## Constant-capacitance DLTS: boxcar sum rule and slice signal

**Result.** With the capacitance held fixed, the gate-voltage signal of interface traps is

$$S=V_G(t_1)-V_G(t_2)=\frac{q\,k_BT\,D_{it}}{C_{ox}}\,G,\qquad G=\int_{-b}^{b}\left[e^{-ue^{s}}-e^{-rue^{s}}\right]ds .$$

For a filled range that is wide on both sides, $G\to\ln(t_2/t_1)$.

**Conventions.** $q>0$; $C_{ox}$ is the oxide capacitance per unit area, $C_{tot}=AC_{ox}$ that of the whole gate of area $A$. The filled slice has width $\Delta E$ and centre $\varepsilon_0$ below the conduction band edge. Further, $b=\Delta E/2k_BT$, $r=t_2/t_1$, $u=e_0t_1$, and $e_0$ is the emission rate at the centre.

**Premises.** The silicon is n-type and in depletion, with fixed doping and oxide charge. Traps do not follow the measuring frequency. Electrons leave to the conduction band without recapture. $D_{it}$ and the cross-section $\sigma$ are constant across the slice. $S$ is the difference between the signals of two small filling pulses, whose filled ranges differ by the sharp-edged slice.

**Setting.** A model Si/SiO₂ capacitor at 300 K has $A=$ 0.002 cm², $C_{tot}=$ 600 pF, $\Delta E=$ 50 meV and $\varepsilon_0=$ 0.4 eV. With $r=$ 10, the largest $S$ is 1 mV, at $t_1=$ 0.1 ms.

### Wrong attempt

*This attempt is wrong.* The voltage is charge over capacitance, and the meter gives $C_{tot}$, so

$$S=\frac{q\,\Delta n_{it}}{C_{tot}},\qquad D_{it}=\frac{C_{tot}S}{q\,k_BT\,G}.$$

With $G=$ 1.23 at the maximum (derived below), this gives "$D_{it}=$ 1.18 × 10⁸ eV⁻¹ cm⁻²".

**Symptom.** The expression has the unit eV⁻¹, without cm⁻². Moreover, two identical gates in parallel give the same $S$ but twice $C_{tot}$, so the supposed density doubles.

**Faulty line.** $S=q\,\Delta n_{it}/C_{tot}$ divides a charge per area by the capacitance of the whole gate.

### Mended derivation

1. Per unit area,

$$V_G=V_0+\psi_s-\frac{Q_s-q\,n_{it}}{C_{ox}},$$

where $V_0$ is constant, $\psi_s$ is the band bending, $Q_s$ the depletion charge and $n_{it}$ the density of trapped electrons. Fixed $C$ fixes the depletion width, hence $\psi_s$ and $Q_s$. Therefore $S=q[n_{it}(t_1)-n_{it}(t_2)]/C_{ox}$. Doping has dropped out, and no small-$n_{it}$ expansion was made.

2. At energy $s\,k_BT$ above the slice centre the emission rate is $e_0e^{s}$, and the occupancy is $\exp(-e_0e^{s}t)$. Integrating $D_{it}\,k_BT\,ds$ over the slice gives the stated $G$.

3. Put $p(s)=\exp(-ue^{s})$. The second term of the integrand is $p(s+\ln r)$, so

$$G=\int_{-b}^{-b+\ln r}p\,ds-\int_{b}^{b+\ln r}p\,ds .$$

As $b\to\infty$, $p\to1$ in the first integral and $p\to0$ in the second, which leaves $\ln r$.

4. At fixed $r$, $u\,\partial/\partial u$ acts on the integrand as $\partial/\partial s$. The maximum over $t_1$ therefore obeys

$$\left[e^{-ue^{s}}-e^{-rue^{s}}\right]_{s=-b}^{s=b}=0,$$

which gives $u=$ 0.248 and $G=$ 1.23, below $\ln r=$ 2.30.

The plot below shows this maximum value of $G$ against the slice width $\Delta E$, with $T=$ 300 K and $r=$ 10 held fixed. It rises with $\Delta E$ and levels off towards $\ln r$; at the model's width of 50 meV it is still well below that limit.

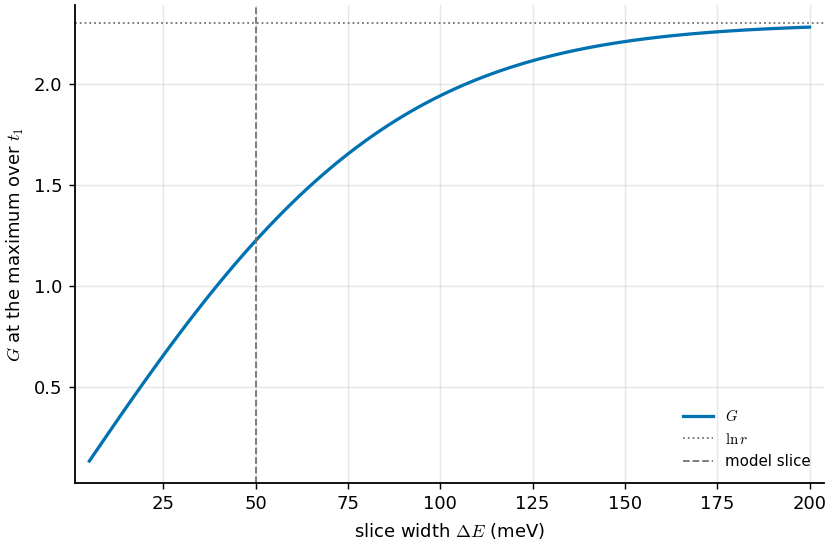

5. With $e_0=\sigma vN_c\,e^{-\varepsilon_0/k_BT}$ (degeneracy factor 1),

$$\sigma(\varepsilon_0)=\frac{u}{vN_ct_1}\,e^{\varepsilon_0/k_BT}.$$

For an assumed thermal velocity $v=$ 10⁷ cm/s and an assumed density of states $N_c=$ 3 × 10¹⁹ cm⁻³, the model gives $\sigma=$ 4.33 × 10⁻¹⁷ cm². Repeating this for other slices gives $\sigma(E)$.

### Size of the error

The right density is

$$D_{it}=\frac{C_{tot}}{A}\,\frac{S}{q\,k_BT\,G}=\text{5.91 × 10¹⁰}\ \text{eV}^{-1}\,\text{cm}^{-2}.$$

The wrong number is too small by the factor $1\ \text{cm}^2/A=$ 500. The cross-section is unaffected, because $C_{ox}$ scales $S$ without moving its maximum in $t_1$.